The free-particle transformation when the electron is not free

1. The free result

Take the Dirac Hamiltonian of an electron of mass m with no potential, H₀ = cα·p + βmc². In the Dirac representation β = diag(1, 1, −1, −1), α has the Pauli matrices σ in its off-diagonal 2 × 2 blocks, and Σ has them in its diagonal blocks. Then β² = 1, βα = −αβ and

(α·p′)(α·p) = p′·p + iΣ·(p′ × p).

In scalar formulas p is the magnitude of the momentum. Define

E_p = √(p²c² + m²c⁴),
A_p = √[(E_p + mc²)/(2E_p)],
K_p = c/(E_p + mc²),
U₀ = A_p(1 + βK_p α·p).

The matrix S = βα·p/p obeys S† = −S and S² = −1. Since K_p²p² = (E_p − mc²)/(E_p + mc²),

U₀U₀† = A_p²(1 + K_p²p²) = 1.

Introduce the angle θ by tan θ = p/(mc). Then A_p = cos(θ/2) and K_p p = tan(θ/2), so U₀ = exp(Sθ/2) and H₀ = βE_p exp(Sθ). Moving β through S reverses the sign of S, and therefore

U₀H₀U₀† = βE_p exp(−Sθ/2) exp(Sθ) exp(−Sθ/2) = βE_p.

As p grows, θ runs from 0 to π/2. Thus A_p runs from 1 − p²/(8m²c²) at small p to 1/√2, and K_p p from p/(2mc) to 1.

Predict: which step used the absence of a potential?

2. Where the assumption enters

We treated p as a number, with the same S and θ in all three exponentials. That is allowed because H₀ conserves momentum. Now add a potential energy V(r), and use plane waves normalised in a periodic box. The potential has matrix elements V(p′, p) between different momenta, so

⟨p′|U₀(H₀ + V)U₀†|p⟩ = βE_p δ(p′, p) + V(p′, p) W,

W = U₀(p′)U₀†(p),

where δ(p′, p) is the Kronecker delta. U₀ is still unitary, but the two factors in W belong to different momenta. For p′ = p they give W = 1, so a constant potential shifts all levels equally and leaves the matrix diagonal.

Predict: for p′ ≠ p, does W keep the upper and lower components apart?

Multiply out, with primes marking factors taken at p′, and use (βα·p′)(βα·p) = −(α·p′)(α·p):

W = A′A[1 + K′K p′·p + iK′K Σ·(p′ × p)] + A′Aβ(K′α·p′ − Kα·p).   (1)

The first part is even: it commutes with β and acts within the states of one sign of energy. The second is odd: it anticommutes with β and connects the two signs. The separation is therefore spoiled at first order in V. The odd part has no block within the positive-energy states, so it enters their energies at second order. The first correction to the energy comes from the even part.

3. A microscope electron in a model crystal

Let an electron of kinetic energy 200 keV cross a semiconductor specimen, modelled by one set of lattice planes:

V(x) = 2V_g cos(2πx/d).

The spacing d = 0.2 nm and the Fourier coefficient V_g = 5 eV are assumed parameters, and results that depend on them belong to this model. Energies are measured from the average potential.

Write E for E_p. Here E = 711.0 keV and pc = 494.4 keV, giving A_p = 0.927 and K_p p = 0.405. The small-p forms would give 0.883 and 0.484.

The potential has the matrix element V_g between momenta that differ by q = 2πħ/d along x, with qc = 6.20 keV. Choose the Bragg orientation,

p = (−q/2, 0, p_z),   p′ = (q/2, 0, p_z),

so that both waves have the energy E. The scattering angle χ follows from sin(χ/2) = q/(2p) and is 0.0125 rad.

Predict: which terms of W − 1 are linear in q, and which are quadratic?

Now A′ = A and K′ = K. The geometry gives p′·p = p² − q²/2 and p′ × p = (0, −qp_z, 0). The definitions give A²K = c/(2E) and A²K² = c²/[2E(E + mc²)]. Equation (1) becomes

W = a − ibΣ_y + ηβα_x,   (2)

a = 1 − c²q²/[4E(E + mc²)],
b = c²qp_z/[2E(E + mc²)],
η = cq/(2E).

The spin term b and the odd term η are linear in q, while 1 − a is quadratic. Their values are

1 − a = 1.11 × 10⁻⁵,   b = 0.00176,   η = 0.00436.

For p ≪ mc, 1 − a tends to q²/(8m²c²) and b to qp_z/(4m²c²). These reproduce the matrix elements of the Darwin term ħ²∇²V/(8m²c²) and the spin-orbit term ħσ·(∇V × p)/(4m²c²). Used at the present energy, both limiting forms would be too large by the factor E(E + mc²)/(2m²c⁴) = 1.66.

4. The first correction

Four positive-energy states are degenerate: two momenta, each with two spin states. To first order in V_g we diagonalise the even part among them.

Predict: does the spin-orbit term produce four distinct levels?

On the upper components the even part of W is w = a − ibσ_y. Since W is a product of unitary matrices, it is unitary. In WW† the cross terms cancel, because Σ_y anticommutes with βα_x, which leaves

a² + b² + η² = 1.

Hence w†w = ww† = 1 − η². The perturbation has V_g w and V_g w† as its off-diagonal blocks and zeros on the diagonal. Its square is V_g²(1 − η²) times the unit matrix and its trace is zero. There are thus two levels, each doubly degenerate:

E± = E ± V_g√(1 − η²).   (3)

The splitting is Δ = 2V_g√(1 − η²) = 9.99990 eV. Each level moves from the free value by the fraction 7.03 × 10⁻⁶ of E. Adding V to βE_p without transforming it, which means setting W = 1, would give a splitting of 2V_g. The kinematic factors reduce this by the fraction

1 − √(1 − η²) ≈ η²/2 = 9.50 × 10⁻⁶,

or by 0.0950 meV.

The spin term also turns the spin. We can write w = √(1 − η²) exp(−iφσ_y/2) with φ = 2 arctan(b/a). A reflection from p to p′ therefore rotates the spin about y by φ = 0.00353 rad.

5. What remains of the odd part

By (2), the odd matrix element between p and p′ has the magnitude V_gη = 21.8 meV. This exceeds the kinematic reduction of the splitting just found.

Predict: does it also have the larger effect on the energy?

It connects levels at E and −E, which are 2E apart. In perturbation theory the wave at p acquires a negative-energy component at p′ with an amplitude of magnitude

V_gη/(2E) = 1.53 × 10⁻⁸.

This coupling raises the energy in second order by

(V_gη)²/(2E) = 3.34 × 10⁻¹⁰ eV,

which is far smaller than the kinematic reduction of the splitting.

6. The range of the first-order result

Equation (3) rests on first order in V_g. The nearest positive-energy waves left out have p_x = ±3q/2 and lie higher by

D = √(E² + 2c²q²) − E = 54.0 eV,

so the premise is V_g ≪ D.

Predict: at V_g = 5 eV, which changes the splitting more, these waves or the kinematic factors?

Set W = 1 for this estimate. The two standing waves at E ± V_g are each coupled with strength V_g to one standing wave at E + D, and they move by −V_g²/(D ∓ V_g). To order V_g³ the splitting shrinks by the fraction

(V_g/D)² = 0.00856.

Diagonalising H₀ + V numerically in the eight plane waves p_x = ±q/2, …, ±7q/2, with four spinor components each, gives a splitting below Δ by the fraction 0.00847, in agreement with this estimate.

In this model the further waves thus change the splitting about 900 times as much as the kinematic factors do. The two fractions are equal at V_g ≈ Dη/√2 = 0.17 eV. For a weaker potential, the kinematic factor √(1 − η²) is the larger of the two corrections to 2V_g.

The fraction by which the splitting falls short of 2V_g is plotted against V_g on logarithmic axes, for the same kinetic energy of 200 keV and spacing d = 0.2 nm. For a weak potential the numerical result from eight plane waves levels off at the kinematic value 9.50 × 10⁻⁶, as (3) predicts. Above V_g ≈ 0.17 eV it approaches the line (V_g/D)² due to the further waves.

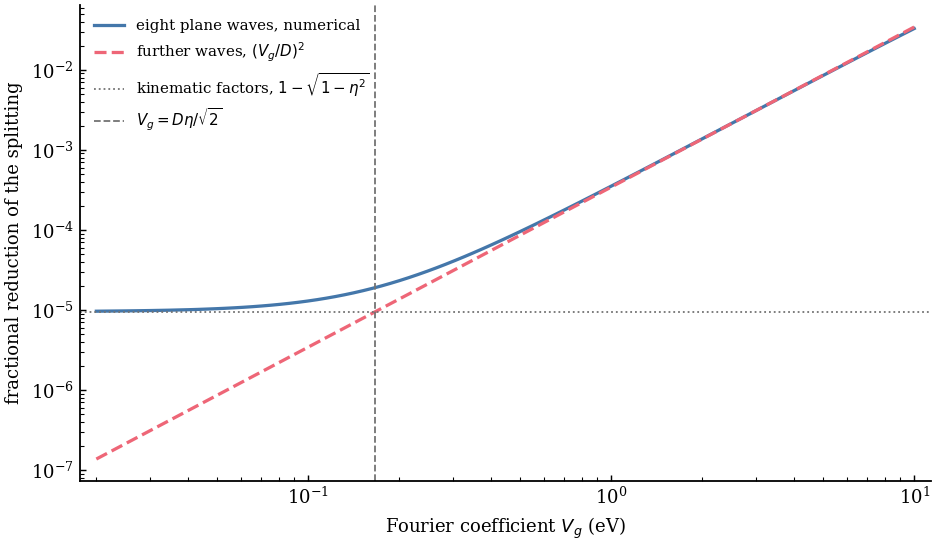

